**Edge notch too deep in GaAs spalling: how far does the crack run before the layer has the right thickness?**

I want to spall a thin layer off a GaAs wafer with a stressor film in tension. The starter notch at the wafer edge was cut too deep. The crack should rise towards its steady depth as it runs, and I need to know how much of the layer I must discard.

Data:

• film thickness h_f = 10 µm
• uniform in-plane tension in the film σ = 300 MPa
• notch: a sharp slot parallel to the surface, 1 mm long, at depth h₀ = 45 µm below the top of the film
• thickness tolerance of the layer: 1 µm
• phase angle of a strip loaded by an edge force alone, on a deep substrate of equal modulus: ω = 52.07°

Model: the wafer is an isotropic elastic half-space, the film has the same elastic constants, and the deformation is plane strain. The fracture toughness K_c is the same at every place and in every direction. Inertia is left out.

(a) At what depth does the crack run parallel to the surface?
(b) Over what length λ does a small depth error decay?
(c) How far from the notch tip does the error come down to the tolerance?
(d) What changes if the notch is too shallow by the same amount?
(e) Can the crack start at the notch and then stop on its way up?

---

**Answer**

In this model the steady depth is 38.6 µm, so your notch is 6.41 µm too deep. A small error decays as exp(−x/λ) with λ = 114 µm, which is 2.95 times the spalled thickness (film included) or 11.4 film thicknesses. From your notch, the error reaches the tolerance after 231 µm. No measured property of GaAs enters, so these are results of the isotropic, equal-modulus model.

**1. Conventions and the rule for the path**

The crack grows in the +x direction, and y points up towards the film. The depth h is measured down from the top of the film, so it includes the film thickness. K_I > 0 means opening. K_II > 0 means that the upper crack face moves towards +x relative to the lower one. A kink angle θ is positive when the crack turns upwards.

Two premises fix the path:

• Parallel-crack approximation: at each position, K_I and K_II are those of a long straight crack parallel to the surface at the current depth h. The slope and curvature of the crack behind the tip do not enter.
• Local symmetry for the next step: the crack takes the direction in which a short kink has no mode II at its tip.

The notch is more than 20 times as long as it is deep, and I treat it as a semi-infinite crack.

For a short kink at a small angle, the first-order result of Cotterell and Rice for mode II at the kink tip is

k_II = K_II + ½ K_I θ.

The coefficients are those of the near-tip shear stress on the ray at angle θ, which is proportional to ½ cos(θ/2) [K_I sin θ + K_II (3 cos θ − 1)]. Setting k_II = 0 gives

θ = −2 K_II/K_I.

A downward turn increases h, so the path obeys

dh/dx = −θ = 2 K_II/K_I.   (1)

Reversing the sign of K_II mirrors the kink. The angle is therefore an odd function of K_II/K_I, and the first correction to (1) is of third order in this ratio.

**2. Loads on the strip above the crack**

Before cracking, the film carries the force per unit width P = σh_f. This uniform tension exerts no traction on a plane parallel to the surface, so it gives no stress intensity by itself. The crack frees the end of the strip. To describe this, superpose a state in which the end is loaded by the opposite force: a push P towards the tip, at the mid-plane of the film.

The mid-plane of the film lies (h − h_f)/2 above the mid-plane of the strip. The push is therefore equivalent to a push P at the strip's mid-plane plus a moment per unit width

M = σh_f (h − h_f)/2.   (2)

This moment bends the strip upwards and opens the crack.

At your notch:

P = 300 MPa × 10 µm = 3000 N/m
M = 3000 N/m × (45 µm − 10 µm)/2 = 0.0525 N (that is, N·m per metre of width)

**3. Stress intensities from energy**

Far behind the tip the strip carries a normal stress of magnitude P/h from the force and 12My/h³ from the moment, with y now measured from its mid-plane. The half-space below is infinitely deep and stores no energy per unit length far behind the tip. When the crack advances by unit length under fixed loads, the energy released equals the elastic energy of the new length of loaded strip. With the plane-strain modulus Ē,

G = (1/2Ē) ∫ (P/h + 12My/h³)² dy = (1/Ē) [P²/(2h) + 6M²/h³],   y from −h/2 to h/2.

The cross term is odd in y and integrates to zero, whatever the relative sign of the two stresses.

Irwin's relation is G = (K_I² + K_II²)/Ē, and both stress intensities are linear in P and M. Regard (K_I, K_II) as a vector. The force contributes a vector of length P/√(2h), and the moment one of length √6 M/h^(3/2). Since G has no PM term, the two vectors are perpendicular. The force vector makes the angle ω with the K_I axis. Of the two perpendicular directions, the opening moment takes the one with K_I > 0. Hence

K_I = P cos ω/√(2h) + √6 M sin ω/h^(3/2)
K_II = P sin ω/√(2h) − √6 M cos ω/h^(3/2).   (3)

Energy leaves ω open. The Wiener–Hopf solution for a semi-infinite crack parallel to the surface of a half-space gives

ω = π/2 − (1/π) ∫₀^∞ artanh[ 2q√(1+q²) / (e^(2q) − 1 − 2q²) ] dq/√(1+q²).

The integral evaluates to ω = 52.08°, in agreement with your datum.

For your notch, (3) gives

K_I = 0.530 MPa·√m
K_II = −0.0124 MPa·√m.

K_II is negative, so by (1) the crack turns up, towards the film. The initial slope is

dh/dx = 2 × (−0.0124 MPa·√m)/(0.530 MPa·√m) = −0.0469,

an upward angle of 2.69°.

**4. Steady depth (a)**

Insert (2) in (3) and write t = tan ω:

K_I = (P cos ω/√(2h)) [1 + √3 t (1 − h_f/h)]
K_II = (P cos ω/√(2h)) [t − √3 (1 − h_f/h)].   (4)

The crack runs parallel to the surface where K_II = 0, so √3 (1 − h_f/h) = t. The steady depth is

h* = √3 h_f/(√3 − t).   (5)

With t = 1.283,

h* = 3.86 × 10 µm = 38.6 µm.

The wafer contributes h* − h_f = 28.6 µm of this thickness. The initial error is

δ₀ = h₀ − h* = 45 µm − 38.6 µm = 6.41 µm.

**5. Decay length (b)**

Let δ = h − h* be the depth error. In the ratio of the two lines of (4), the common factor cancels, and with it the film stress. Multiply numerator and denominator by h:

K_II/K_I = [√3 h_f − (√3 − t) h] / [(1 + √3 t) h − √3 t h_f].

By (5), the numerator is −(√3 − t) δ. In the denominator put h = h* + δ. The part without δ is

(1 + √3 t) h* − √3 t h_f = h* [1 + √3 t − t(√3 − t)] = (1 + t²) h*,

where √3 h_f = (√3 − t) h* was used. Equation (1) becomes

dδ/dx = −2(√3 − t) δ / [(1 + t²) h* + (1 + √3 t) δ].

Two lengths bring this to a short form:

dδ/dx = −(δ/λ) / (1 + δ/d),   (6)

λ = (1 + t²) h* / [2(√3 − t)],
d = (1 + t²) h* / (1 + √3 t).   (7)

For |δ| ≪ d, equation (6) reduces to dδ/dx = −δ/λ, with the solution

δ = δ₀ exp(−x/λ).

The minus sign makes the steady depth stable: a crack that is too deep rises, and one that is too shallow descends.

The numbers are

λ = 2.95 × 38.6 µm = 114 µm
d = 31.7 µm.

At fixed ω, both lengths are proportional to the film thickness. Doubling h_f doubles the steady depth and the decay length λ. A change of σ leaves the path as it is.

**6. Distance to the tolerance (c)**

The exponential law alone gives

x = λ ln(δ₀/δ) = 114 µm × ln(6.41 µm/1 µm) = 211 µm.

Your initial error is 0.202 of d, and the denominator of (6) retains its effect. Separate the variables:

dx = −λ (1/δ + 1/d) dδ.

Integration from δ₀ to δ gives

x = λ [ln(δ₀/δ) + (δ₀ − δ)/d].   (8)

For δ equal to the tolerance, the second term adds

114 µm × (6.41 µm − 1 µm)/(31.7 µm) = 19.4 µm,

and the distance is

x = 211 µm + 19.4 µm = 231 µm.

This is the length to discard, measured from the notch tip.

Equation (8) can also be solved for the error. Put w = δ/d and take the exponential of both sides:

w e^w = (δ₀/d) exp(δ₀/d − x/λ).

With the Lambert function W, defined by W(u) e^(W(u)) = u and taken on its principal branch,

δ(x) = d · W[(δ₀/d) exp(δ₀/d − x/λ)].   (9)

For your notch this gives:

x in µm | δ from (9) in µm | δ₀ exp(−x/λ) in µm
100 | 2.97 | 2.66
200 | 1.30 | 1.11
300 | 0.552 | 0.459
400 | 0.232 | 0.191

For a small argument W(u) ≈ u, so far from the notch (9) becomes

δ ≈ δ₀ exp(δ₀/d) exp(−x/λ).

The decay length there is λ again. The larger initial error leaves a factor exp(δ₀/d) = 1.22, equivalent to a shift of the exponential by λδ₀/d = 23.0 µm along x.

Equation (6) also bounds the slope on the deep side. For δ > 0 the upward slope is (δ/λ)/(1 + δ/d), which increases with δ towards d/λ = 0.279. However deep the notch lies in the half-space, the upward slope stays below this value, and |K_II/K_I| stays below half of it.

**7. A notch that is too shallow (d)**

Let the notch lie at h* − 6.41 µm = 32.2 µm. Both δ₀ and δ are then negative. The logarithm in (8) keeps its value, but the second term changes sign:

x = 211 µm − 19.4 µm = 192 µm.

The shallow notch comes within tolerance sooner. Its initial slope is 0.0707 downwards, compared with 0.0469 upwards for the deep notch. Equation (6) shows the reason: 1 + δ/d is less than 1 for a shallow crack and greater than 1 for a deep one.

The deep notch, the shallow notch and the exponential law are compared by the size of the depth error |δ| along the crack, for h_f = 10 µm, ω = 52.07° and the same initial error of 6.41 µm. The error of the deep notch stays above the exponential law and that of the shallow notch below it, so the shallow notch reaches the tolerance first and the deep one last.

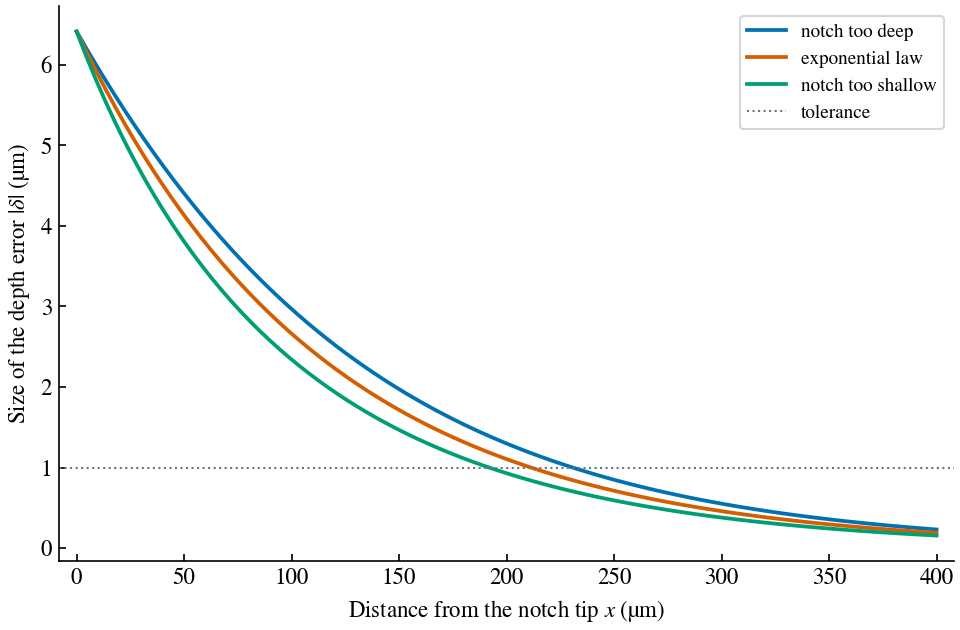

**8. Can the crack stop on its way up? (e)**

To first order in K_II/K_I, the opening stress intensity at the tip of the short kink equals K_I. Growth therefore requires K_I ≥ K_c. From (4),

K_I = (P cos ω/√(2h)) [(1 + √3 t) − √3 t h_f/h].

Differentiation with respect to h shows that K_I decreases with depth when

h > 3√3 t h_f/(1 + √3 t) = 20.7 µm.

The whole path from 45 µm up to 38.6 µm lies below this level in the wafer. K_I therefore increases as the crack rises, from 0.530 MPa·√m at the notch to

K_I(h*) = P/(cos ω √(2h*)) = 0.556 MPa·√m

at the steady depth. The start at the notch is the most demanding point of the path. If the film stress meets the growth condition there, it meets it all the way to the steady depth.

The deep notch does raise the stress needed to start. K_I is proportional to σ, so the threshold stress at your notch is K_I(h*)/K_I(h₀) = 1.05 times the threshold at the steady depth.